Dear colleague,

Here is a worked problem on the finest signal period that your alignment sensor can deliver.

Problem

A plane wave of wavelength λ = 633 nm falls at normal incidence on a mark of pitch p = 16 µm. The medium is air, with index 1. The objective has numerical aperture NA = 0.3: it collects a wave leaving at an angle θ to the normal if |sin θ| ≤ NA and rejects the others.

Treat the light as a scalar wave and the mark as an infinitely wide, thin screen with amplitude reflection coefficient r(x), where x runs across the lines. For the model mark, r = exp(iφ) on |x| < p/4 and r = 1 on the rest of the period, with an assumed phase step of 0.25 of a cycle, φ = 2π × 0.25. For each n ≥ 1, the sensor adds the fields of orders +n and −n with equal, fixed weights and records the intensity while the mark is displaced by u along x.

(a) Which orders are collected?
(b) What is the finest signal period from this mark?
(c) What lower bound holds for every pitch, and which pitch reaches it in the seventh order?
(d) What position error follows from an assumed error Δψ = 0.01 rad in the signal phase, taken as the same for every pair?

Solution

(a) Expand the reflection coefficient as r(x) = Σ cₘ exp(2πimx/p), summed over all integers m. For unit incident amplitude, the field leaving the displaced mark is

r(x − u) = Σ cₘ exp(−2πimu/p) exp(2πimx/p).

Order m thus has the transverse wavenumber 2πm/p. For a propagating wave this equals (2π/λ) sin θₘ, so

sin θₘ = mλ/p.

The pair ±n is therefore collected when nλ/p ≤ NA, and the highest admitted order N is the integer part of

p NA/λ = 16 µm × 0.3 / 0.633 µm = 7.58.

Hence N = 7. Indeed sin θ₇ = 0.277 lies inside your aperture, while sin θ₈ = 0.317 lies outside.

(b) The displacement changes the phase of order +n by −2πnu/p and that of order −n by +2πnu/p. Apart from a constant factor, the recorded signal is

Sₙ(u) = |cₙ exp(−2πinu/p) + c₋ₙ exp(2πinu/p)|²
= |cₙ|² + |c₋ₙ|² + 2|cₙ||c₋ₙ| cos(4πnu/p − δₙ),

where δₙ = arg cₙ − arg c₋ₙ. If both amplitudes are nonzero, the signal repeats when 4πnu/p grows by 2π, so its period is

Pₙ = p/(2n).

To find which pairs carry a signal, average r(x) exp(−2πimx/p) over one period. A constant contributes nothing for m ≠ 0, so subtract 1 from r and integrate over |x| < p/4:

cₘ = [exp(iφ) − 1] sin(mπ/2)/(mπ).

The even pairs of the model mark vanish. The odd pairs have c₋ₙ = cₙ, hence δₙ = 0, and

Sₙ(u) = 2|cₙ|² [1 + cos(4πnu/p)], with |cₙ|² = 4 sin²(φ/2)/(π²n²).

The four collected pairs that carry a signal are:

n = 1: P₁ = 8.000 µm, |c₁|² = 0.203
n = 3: P₃ = 2.667 µm, |c₃|² = 0.0225
n = 5: P₅ = 1.600 µm, |c₅|² = 0.00811
n = 7: P₇ = 1.143 µm, |c₇|² = 0.00414

Your finest period is P₇ = 16 µm/14 = 1.143 µm. In the model, this signal has 1/49 of the strength of the first-order signal.

(c) Substituting p = nλ/sin θₙ into the period removes both pitch and order:

Pₙ = λ/(2 sin θₙ).

Since a collected pair has sin θₙ ≤ NA,

Pₙ ≥ λ/(2 NA) = 633 nm/(2 × 0.3) = 1.055 µm.

This step did not use the values of cₘ, so under the stated premises the bound holds for every pitch and every periodic profile. Your mark lies 8.3% above it. Doubling the pitch to 32 µm raises N to 15 and gives a finest period of 1.067 µm, still above the bound.

Mixing more orders does not evade it. The squared modulus of any fixed linear combination of collected orders consists of terms proportional to exp[−2πi(m − m′)u/p], with |m − m′| ≤ 2N. Its spatial frequencies are therefore at most 2N/p ≤ 2 NA/λ.

Equality requires the pair to lie at the aperture edge, p = nλ/NA. For the seventh order,

p = 7 × 0.633 µm/0.3 = 14.77 µm.

Just below this pitch you lose the seventh pair. As the sixth has zero amplitude, the finest period of the model mark then jumps to that of the fifth, 7/5 of the bound, or 1.477 µm.

The signal period Pₙ = p/(2n) is plotted against the pitch for the odd pairs up to n = 9, together with the bound for λ = 633 nm and NA = 0.3. A pair is collected only where its curve lies on or above the bound, which the seventh reaches at p = 14.77 µm. At your pitch of 16 µm, the seventh pair lies just above the bound, while the ninth lies below it and misses the aperture.

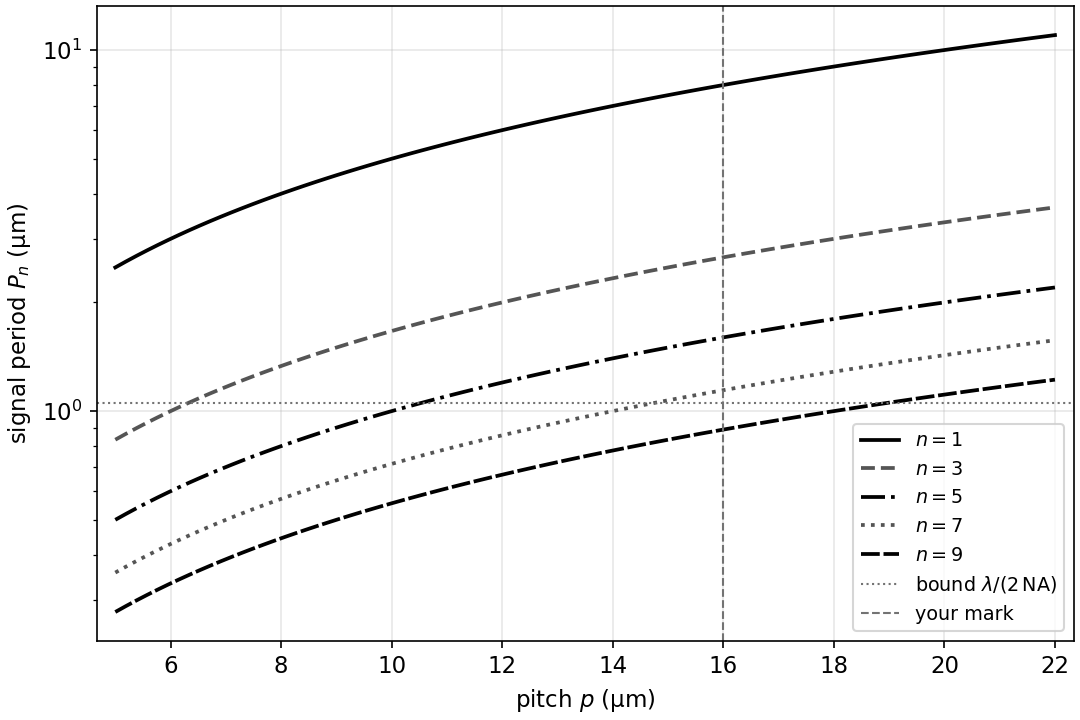

(d) The signal phase is ψ = 2πu/Pₙ − δₙ. At fixed δₙ, a phase error Δψ therefore gives the position error

Δu = Pₙ Δψ/(2π) ≥ λ Δψ/(4π NA).

With the assumed Δψ, the first pair gives 12.7 nm and the seventh gives 1.82 nm. At this wavelength, aperture and phase error, no choice of pitch brings the position error of a pair below 1.68 nm.

With best regards